\section*{Break-even heat load of a Peltier module on a memory stack}

\subsection*{Problem}

A model memory stack of $N=8$ dies dissipates a steady heat load $Q>0$, shared equally among the dies. Its base and sides are adiabatic, so the whole load leaves through the top face. A thermal resistance $r$ joins each die to the one above it, and the uppermost die to the top face. Above the stack lies a finned vapour chamber, described by a constant thermal resistance $R_s$ between its base and air at $T_a=310\,\mathrm{K}$.

Two arrangements are compared. In the first, the vapour chamber is attached directly to the stack. In the second, a Peltier module is inserted between them. All contacts have zero resistance, and $R_s$ is the same in both arrangements.

The module has Seebeck coefficient $S$, electrical resistance $R$ and thermal conductance $K$, all independent of temperature. Its legs are uniform, insulated at their sides, and alike apart from the sign of their Seebeck coefficients. The current $I\ge 0$ flows in the direction that pumps heat out of the stack. Temperatures are absolute. The assumed parameters of the model are
\begin{equation*}
S=0.025\,\mathrm{V/K},\qquad R=1.0\,\Omega,\qquad K=0.25\,\mathrm{W/K},
\end{equation*}
\begin{equation*}
R_s=0.50\,\mathrm{K/W},\qquad r=0.20\,\mathrm{K/W}.
\end{equation*}

\begin{enumerate}
\item[(a)] Find the temperature $T_0$ of the top face under direct attachment, and the temperature rise inside the stack.
\item[(b)] Find $T_c-T_0$, where $T_c$ is the temperature of the top face with the module in place.
\item[(c)] Derive the condition under which some current makes the stack cooler than direct attachment does. Compute the break-even load $Q^*$, with its current and electrical power.
\item[(d)] Simplify the condition for $R_sSI\ll 1$ and compare the resulting load with $Q^*$.
\item[(e)] Compare the two arrangements at $I=5.0\,\mathrm{A}$ for the loads $Q_1=20\,\mathrm{W}$ and $Q_2=30\,\mathrm{W}$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Direct attachment.}
The vapour chamber carries the load $Q$, so
\begin{equation}
T_0=T_a+R_sQ. \label{eq:T0}
\end{equation}
The resistance above the $n$th die, counted from the bottom, carries $nQ/N$. The bottom die is therefore the hottest, and its temperature exceeds that of the top face by
\begin{equation}
T_{\max}-T_{\mathrm{top}}=\sum_{n=1}^{N}\frac{nrQ}{N}=\frac{N+1}{2}\,rQ. \label{eq:stack}
\end{equation}
This rise is the same in both arrangements. The module thus beats direct attachment if and only if $T_c<T_0$.

\paragraph{(b) Temperatures with the module.}
Let $\xi$ run along the legs from $0$ at the stack, where $T=T_c$, to $1$ at the vapour chamber, where $T=T_h$. With constant $S$ there is no Thomson heat, and steady conduction with uniform Joule heating obeys $K\,d^2T/d\xi^2=-I^2R$. Hence
\begin{equation*}
T(\xi)=T_c+(T_h-T_c)\,\xi+\frac{I^2R}{2K}\,\xi(1-\xi).
\end{equation*}
The upward heat flow is $SIT-K\,dT/d\xi$. At the two faces it equals
\begin{align}
Q&=SIT_c-\tfrac12I^2R-K(T_h-T_c), \label{eq:cold}\\
Q_h&=SIT_h+\tfrac12I^2R-K(T_h-T_c). \label{eq:hot}
\end{align}
Their difference is the electrical power $P$, which the vapour chamber must reject together with the load:
\begin{equation}
P=Q_h-Q=I^2R+SI(T_h-T_c),\qquad T_h=T_a+R_s(Q+P). \label{eq:power}
\end{equation}
Define the pure numbers $x=R_sSI$ and $k=KR_s$. Equations \eqref{eq:cold} to \eqref{eq:power} give the linear system
\begin{align*}
(K+SI)\,T_c-K\,T_h&=Q+\tfrac12I^2R,\\
-k\,T_c+(1+k-x)\,T_h&=T_a+\tfrac12R_sI^2R,
\end{align*}
whose determinant is $D=K+SI(1-x)$. Elimination yields
\begin{align}
DT_c&=(1+k-x)\left(Q+\tfrac12I^2R\right)+K\left(T_a+\tfrac12R_sI^2R\right), \label{eq:Tc}\\
DT_h&=k\left(Q+\tfrac12I^2R\right)+(K+SI)\left(T_a+\tfrac12R_sI^2R\right). \label{eq:Th}
\end{align}
The right side of \eqref{eq:Th} is positive, so a steady state with $T_h>0$ requires $D>0$. Subtracting $DT_0$ from \eqref{eq:Tc}, with $KT_0=KT_a+kQ$, gives
\begin{equation}
D\,(T_c-T_0)=(1-x)\left(Q-SIT_0+\tfrac12I^2R\right)+kI^2R. \label{eq:diff}
\end{equation}

\paragraph{(c) Break-even load.}
By \eqref{eq:T0}, $Q-SIT_0=(1-x)Q-SIT_a$, so \eqref{eq:diff} can also be written
\begin{equation}
D\,(T_c-T_0)=(1-x)^2Q+(x-1)SIT_a+\left(k-\frac{x-1}{2}\right)I^2R. \label{eq:diff2}
\end{equation}
At $I=0$ this gives $T_c-T_0=Q/K>0$. For $x\ge1$, the requirement $D>0$ means $k>x(x-1)\ge(x-1)/2$. The last term of \eqref{eq:diff2} is then positive and the others are not negative, so again $T_c>T_0$. A useful current must therefore lie in $0<x<1$.

In that range we divide \eqref{eq:diff} by $1-x$. Some current gives $T_c<T_0$ if and only if
\begin{equation}
\boxed{\,Q<\max_{0<R_sSI<1}\left[SIT_0-\frac{I^2R}{2}-\frac{KR_sRI^2}{1-R_sSI}\right],\qquad T_0=T_a+R_sQ.\,} \label{eq:crit}
\end{equation}
The load appears on both sides. Collecting it by means of \eqref{eq:diff2} gives
\begin{equation}
T_c-T_0=\frac{(1-x)^2}{D}\,\bigl[Q-Q_b(I)\bigr], \label{eq:gain}
\end{equation}
where the break-even load at a given current is
\begin{equation}
Q_b(I)=\frac{1}{1-x}\left[SIT_a-\frac{I^2R}{2}-\frac{kI^2R}{1-x}\right]. \label{eq:Qb}
\end{equation}
Condition \eqref{eq:crit} is thus equivalent to $Q<Q^*$, with $Q^*$ the maximum of $Q_b$. Introduce the temperature $\theta=R/(R_sS^2)$. Then
\begin{equation*}
R_sQ_b=\frac{T_a\,x}{1-x}-\theta\left[\frac{x^2}{2(1-x)}+\frac{kx^2}{(1-x)^2}\right],
\end{equation*}
\begin{equation*}
R_s\frac{dQ_b}{dx}=\frac{T_a-\theta\,g(x)}{(1-x)^2},\qquad g(x)=x-\frac{x^2}{2}+\frac{2kx}{1-x}.
\end{equation*}
Since $g'=1-x+2k/(1-x)^2>0$, the function $g$ rises monotonically from $0$ to infinity on $0<x<1$. Hence $Q_b$ has a single maximum, at the root of
\begin{equation}
g(x^*)=T_a/\theta. \label{eq:root}
\end{equation}
The data give $k=0.125$ and
\begin{equation*}
\theta=\frac{1.0\,\Omega}{(0.50\,\mathrm{K/W})(0.025\,\mathrm{V/K})^2}=3200\,\mathrm{K},\qquad \frac{T_a}{\theta}=0.09688.
\end{equation*}
Solving \eqref{eq:root} numerically gives $x^*=0.07863$, so that
\begin{equation*}
I^*=\frac{x^*}{R_sS}=6.29\,\mathrm{A}.
\end{equation*}
Insertion in \eqref{eq:Qb} gives the break-even load of the model:
\begin{equation*}
Q^*=\frac{48.75\,\mathrm{W}-19.79\,\mathrm{W}-5.37\,\mathrm{W}}{0.9214}=25.6\,\mathrm{W}.
\end{equation*}
At break-even $T_c=T_0=322.8\,\mathrm{K}$. Equation \eqref{eq:power} then gives $T_h-T_c=R_sP$ and $P=I^2R+xP$, so
\begin{equation*}
P^*=\frac{(I^*)^2R}{1-x^*}=42.9\,\mathrm{W}.
\end{equation*}
At this point the module consumes more power than the stack and leaves the die temperatures unchanged. The vapour chamber rejects $Q^*+P^*=68.6\,\mathrm{W}$.

\paragraph{(d) The limit $R_sSI\ll1$.}
Replacing $1-R_sSI$ by $1$ turns the bracket in \eqref{eq:crit} into the parabola $SIT_0-\tfrac12(1+2k)I^2R$. Its maximum lies at $I=ST_0/[R(1+2k)]$, and the condition becomes
\begin{equation}
\boxed{\,Q<\frac{S^2T_0^2}{2R\,(1+2KR_s)}.\,} \label{eq:approx}
\end{equation}
With $\Theta=2\theta(1+2k)=8000\,\mathrm{K}$ and \eqref{eq:T0}, equality in \eqref{eq:approx} reads $T_0-T_a=T_0^2/\Theta$. Because $4T_a/\Theta=0.155$ is below $1$, there are two real roots,
\begin{equation*}
T_0=\frac{\Theta}{2}\left(1\pm\sqrt{1-\frac{4T_a}{\Theta}}\right).
\end{equation*}
The current at the maximum corresponds to $x=2T_0/\Theta$. The upper sign gives $x>1$, which contradicts the premise, and is rejected. The lower sign gives $x=0.0808$ and
\begin{equation*}
Q^*\approx\frac{T_0-T_a}{R_s}=\frac{323.04\,\mathrm{K}-310\,\mathrm{K}}{0.50\,\mathrm{K/W}}=26.1\,\mathrm{W}.
\end{equation*}
This lies $1.9\,\%$ above the result of (c).

\paragraph{(e) Two loads.}
At $I=5.0\,\mathrm{A}$ we have $x=0.0625$, $D=0.3672\,\mathrm{W/K}$ and, from \eqref{eq:Qb}, $Q_b=24.44\,\mathrm{W}$. Equation \eqref{eq:gain} becomes
\begin{equation*}
T_c-T_0=(2.394\,\mathrm{K/W})\,(Q-24.44\,\mathrm{W}).
\end{equation*}
The remaining entries follow from \eqref{eq:T0}, \eqref{eq:Th}, \eqref{eq:power} and \eqref{eq:stack}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $Q_1=20\,\mathrm{W}$ & $Q_2=30\,\mathrm{W}$\\
\hline
$T_0$ (K) & $320.0$ & $325.0$\\
$T_c-T_0$ (K) & $-10.6$ & $13.3$\\
$T_c$ (K) & $309.4$ & $338.3$\\
$T_h$ (K) & $334.0$ & $337.4$\\
$P$ (W) & $28.1$ & $24.9$\\
$T_{\max}$, direct attachment (K) & $338.0$ & $352.0$\\
$T_{\max}$, with module (K) & $327.4$ & $365.3$\\
\hline
\end{tabular}
\end{center}

At $Q_1<Q_b$ the module lowers every die temperature by $10.6\,\mathrm{K}$, at a cost of $28.1\,\mathrm{W}$. At $Q_2$ it raises every die temperature by $13.3\,\mathrm{K}$. Since $Q_2>Q^*$, no other current reverses this outcome, and direct attachment gives the cooler stack at that load.

The window of currents in which the module cools the stack closes as the load rises, as the curves of $T_c-T_0$ against $I$ show, drawn from \eqref{eq:gain} with $T_a$ and the module and vapour chamber parameters held fixed. The curve for $Q_1=20\,\mathrm{W}$ dips below zero over a finite range of currents, and that for $Q^*=25.6\,\mathrm{W}$ only touches zero, at $I^*=6.29\,\mathrm{A}$. The curve for $Q_2=30\,\mathrm{W}$ stays above zero throughout.

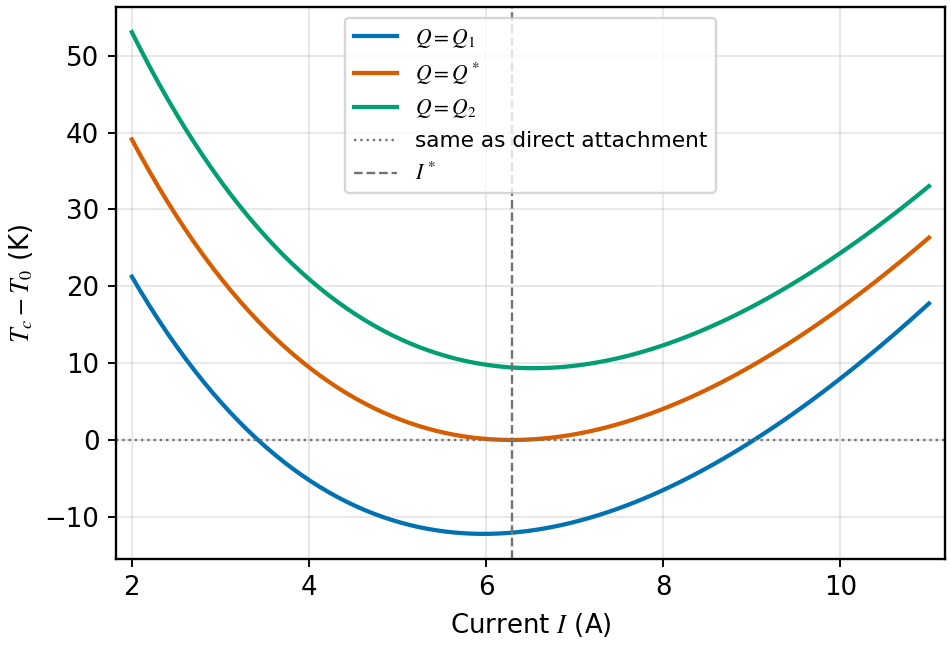

